A CHARGED BROWNIAN PARTICLE IN ELECTRIC AND MAGNETIC FIELDS

1. Model and conventions

Independent classical particles of signed charge q and isotropic mass m move through a bath at rest at temperature T. The bath exerts a random force and a friction force −mv/τ, with τ independent of velocity and fields. The fields are static, and the magnetic field is uniform, of strength B along +z in right-handed axes. In SI units, with k Boltzmann's constant, define

ω = qB/m,  θ = ωτ,  D = kTτ/m.

The cyclotron frequency is ω_c = |ω|; for electrons ω and θ are negative. We seek the mobility and diffusion tensors in the particle flux

j_i = n μ_ij E_j − D_ij ∂_j n,  (1)

where n is the number density and repeated indices are summed. In this convention the mobility carries the sign of q. Answer each "Predict" before reading on.

2. First route: follow the trajectories

For uniform E the Langevin equation is

m dv/dt = q(E + v×B) − mv/τ + f(t).

The random force has zero mean and ⟨f_i(t)f_j(t′)⟩ = 2S δ_ij δ(t − t′), with S still to be fixed. Collect the terms linear in v:

dv/dt = −Γv + (qE + f)/m,

where Γ has the rows (1/τ, −ω, 0), (ω, 1/τ, 0) and (0, 0, 1/τ).

Predict: with E and f switched off, how does v_x + iv_y evolve?

Its rate of change is −(1/τ + iω) times itself, so it shrinks while it rotates. The propagator G(t) = exp(−Γt) therefore has the nonzero entries

G_xx = G_yy = e^(−t/τ) cos ωt,
G_xy = −G_yx = e^(−t/τ) sin ωt,
G_zz = e^(−t/τ).

With the forces restored,

v(t) = G(t)v(0) + (1/m) ∫₀ᵗ G(t − s)[qE + f(s)] ds.  (2)

Predict: must the noise strength depend on B to maintain the temperature?

Set E = 0 and let the initial velocity decay. Since G is a rotation times e^(−t/τ), the product GGᵀ is e^(−2t/τ) times the unit matrix, and

⟨v_i v_j⟩ = (2S/m²) δ_ij ∫₀^∞ e^(−2s/τ) ds = (Sτ/m²) δ_ij.

Equipartition requires this to equal (kT/m)δ_ij. Hence S = mkT/τ, whatever the value of B.

Now define the stationary correlation C_ij(t) = ⟨v_i(t)v_j(0)⟩ for t ≥ 0 and E = 0; the first index belongs to the later time. Multiply (2) by v_j(0) and average. The later noise is uncorrelated with v(0), so C(t) = (kT/m)G(t). In particular,

C_xx = (kT/m) e^(−t/τ) cos ωt,
C_xy = −C_yx = (kT/m) e^(−t/τ) sin ωt.  (3)

To connect C with a flux, release particles at t = 0 with density n(r) and stationary velocities independent of position. A particle found at r at time t started at r − Δr, where Δr = ∫₀ᵗ v ds. To first order in the density gradient,

j_i = ⟨v_i(t) n(r − Δr)⟩ = −⟨v_i(t)Δr_j⟩ ∂_j n = −[∫₀ᵗ C_ij(s) ds] ∂_j n.

For t ≫ τ, comparison with (1) gives D_ij = ∫₀^∞ C_ij ds = (kT/m)(Γ⁻¹)_ij.

Predict: does the oscillation in (3) raise or lower the diffusion across the field?

It lowers it. Take the real and imaginary parts of

∫₀^∞ e^(−s/τ + iωs) ds = τ(1 + iθ)/(1 + θ²)

to obtain

D⊥ = D_xx = D_yy = D/(1 + θ²),
D_A = D_xy = −D_yx = Dθ/(1 + θ²),
D∥ = D_zz = D.  (4)

The other entries vanish. The antisymmetric part has magnitude Dω_cτ/(1 + ω_c²τ²).

Finally, switch E on and average (2). The mean velocity settles to u = (q/m)Γ⁻¹E. The same inverse matrix has appeared, so

μ_ij = (q/kT) D_ij.  (5)

3. Second route: solve for the distribution

Start afresh with the phase-space density P(r, v, t). Assume a Markov process in which the velocity drifts under the systematic forces and diffuses with a constant isotropic coefficient K. Its Fokker–Planck equation is

∂P/∂t + v·∇P + (q/m)E·∇ᵥP = LP,  (6)

LP = ∇ᵥ·(vP/τ + K∇ᵥP) − (q/m)(v×B)·∇ᵥP,

where ∇ᵥ is the gradient in velocity. The normalised Maxwellian M(v), proportional to exp(−mv²/2kT), obeys ∇ᵥM = −(m/kT)vM.

Predict: what does the magnetic term do to M?

It gives zero, because v×B is perpendicular to v. Requiring LM = 0 then fixes K = kT/(mτ). For a function h(v) it follows that

L(Mh) = K∇ᵥ·(M∇ᵥh) − (q/m)M(v×B)·∇ᵥh.

Choose h = a·v with a independent of v. Using (v×B)·a = −v·(a×B), we find

L(M a·v) = M v·[−a/τ + (q/m)a×B].  (7)

Thus L maps functions of this form into one another.

Seek the state left after the velocity transients have decayed, P = M(n + h), to first order in E and ∇n. Count h as first order, and each spatial derivative as one further order. Time derivatives are then of second order or higher, because ∂n/∂t = −∇·j. Equation (6) becomes

L(Mh) = −M v·g,  with g = −∇n + (q/kT)nE.  (8)

Predict: what does the form of g imply for the mobility?

The field and the gradient drive the flux through one combination, so their response tensors differ by the factor q/kT. This is (5), obtained before solving anything.

By (7), h = a·v solves (8) when a/τ − (q/m)a×B = g. The flux is j = ∫ vP d³v = (kT/m)a, so

j_x − θj_y = Dg_x,  j_y + θj_x = Dg_y,  j_z = Dg_z.

Solving the first two equations gives

j_x = D(g_x + θg_y)/(1 + θ²),
j_y = D(g_y − θg_x)/(1 + θ²),

which reproduces every entry of (4).

Could another h give another flux? The difference η of two solutions obeys L(Mη) = 0. Multiply by η and integrate over velocity, with boundary terms vanishing. The magnetic term is a divergence and drops out, leaving ∫ M|∇ᵥη|² d³v = 0. So η is a constant, which is absorbed in n and carries no flux.

The correlation follows too. For a Markov process, C_ij(t) is the v_i moment of the uniform solution of (6), at E = 0, that starts as v_jM. By (7) this solution stays of the form M a(t)·v, with

da/dt = −a/τ + (q/m)a×B.

Hence a_x + ia_y varies as exp(−t/τ − iωt), and C_ij = (kT/m)a_i. Starting a as the unit vector along x, and then along y, gives (3).

4. Hall angle and drift

Take E along +x, with magnitude E. Since qτ/m = θ/B, equations (4) and (5) give

u_x = (E/B) θ/(1 + θ²),  u_y = −(E/B) θ²/(1 + θ²).

The ratio u_y/u_x is −θ, so the electric current qnu makes the Hall angle arctan(ω_cτ) with E.

Predict: which particle properties survive in u when ω_cτ ≫ 1?

None survive. The vector E×B/B² has components (0, −E/B, 0), and its distance from u is (E/B)/√(1 + θ²). The velocity therefore tends to this E×B drift, independent of charge, mass and friction.

5. What each route assumes

Both routes assume classical independent particles, an isotropic mass, instantaneous linear friction with a single τ, and a bath unaffected by the fields. Both fix the noise by thermal equilibrium. Neither expands in ω_cτ.

The first route uses the mean and covariance of a white noise, without requiring Gaussian statistics. Its thermal input is equipartition. Because the Langevin equation is linear, its drift velocity holds for a uniform E of any strength within the model. Its diffusion flux requires t ≫ τ and a density that is nearly linear over the displacements made in that time.

The second route assumes diffusion in velocity, which corresponds to Gaussian white noise, and its thermal input is the whole Maxwellian. It admits a slowly varying E but expands in g. Since |a| ≤ τ|g|, the correction h is small beside n at thermal speeds when ℓ|∇n|/n ≪ 1 and |q|Eℓ/kT ≪ 1, where ℓ = τ√(kT/m).

6. A Corbino disc

Consider an n-type semiconductor annulus at 77 K, with contacts on its rims at r₁ = 0.5 mm and r₂ = 2 mm, thickness d = 0.2 mm, and B along its axis. As a model for an n-Ge disc, assume electrons with an isotropic mass of 0.1 free-electron masses, τ = 2 ps and a uniform density n = 10¹⁴ cm⁻³. The results belong to this model, not to germanium. Assume also equipotential contacts without resistance, and omit the magnetic field of the current.

Predict: can a Hall field build up around the ring?

It cannot. A static field has zero circulation, so rotational symmetry forces E_φ = 0. With σ₀ = nq²τ/m and an outward current I, the current densities are

J_r = σ₀E_r/(1 + θ²) = I/(2πrd),  J_φ = −θJ_r.

Integrating E_r between the rims gives the resistance

R(B) = (1 + θ²) ln(r₂/r₁)/(2πσ₀d).

Thus R(B)/R(0) = D/D⊥: the resistance ratio determines the suppression of diffusion. The model has D = 233 cm²/s, a zero-field mobility of magnitude 3.52 × 10⁴ cm²/(V s), and R(0) = 19.6 Ω.

B (T) | ω_cτ | D⊥ (cm²/s) | −D_A (cm²/s) | Hall angle | R (Ω)
0.1 | 0.352 | 208 | 73.1 | 19.4° | 22.0
0.3 | 1.06 | 110 | 117 | 46.5° | 41.4
1 | 3.52 | 17.5 | 61.4 | 74.1° | 262

For a bias of 10 mV, the expansion parameter |q|Eℓ/kT is 4.70 × 10⁻⁴ at the inner rim, and ℓ/r₁ = 4.32 × 10⁻⁴. Both are below one thousandth, as suits the first-order treatment.

Predict: why does |D_A| rise and then fall down the table?

Since 1 + θ² ≥ 2|θ|, with equality at |θ| = 1, it peaks at D/2 when ω_cτ = 1. In the model this occurs at 0.284 T.

The diffusion coefficients D⊥ and −D_A from (4) are plotted against B for the model electrons, with T = 77 K, τ = 2 ps and a mass of 0.1 free-electron masses. D⊥ falls steadily from D = 233 cm²/s, while −D_A rises from zero and crosses it at its own maximum, D/2. Beyond the crossing the antisymmetric part is the larger, since for ω_cτ ≫ 1 it falls only as 1/B, whereas D⊥ falls as 1/B².

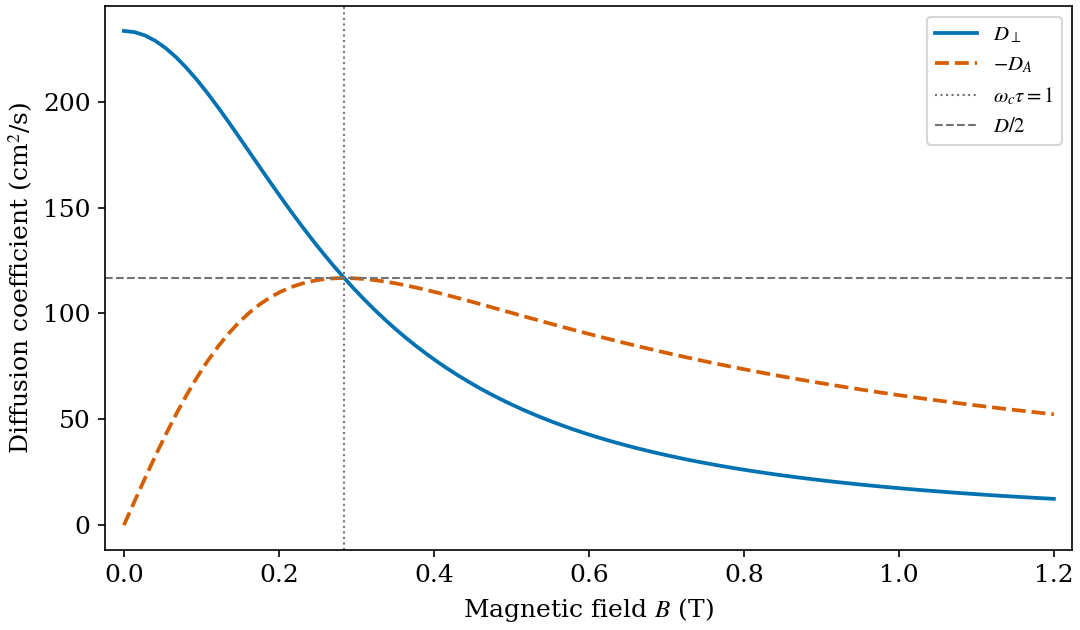

Predict: what shape are the current lines?

They obey r dφ/dr = J_φ/J_r = −θ, so they are logarithmic spirals that turn through −θ ln(r₂/r₁) between the rims. At 0.3 T an outward current line turns through 84°, counterclockwise as seen from +z.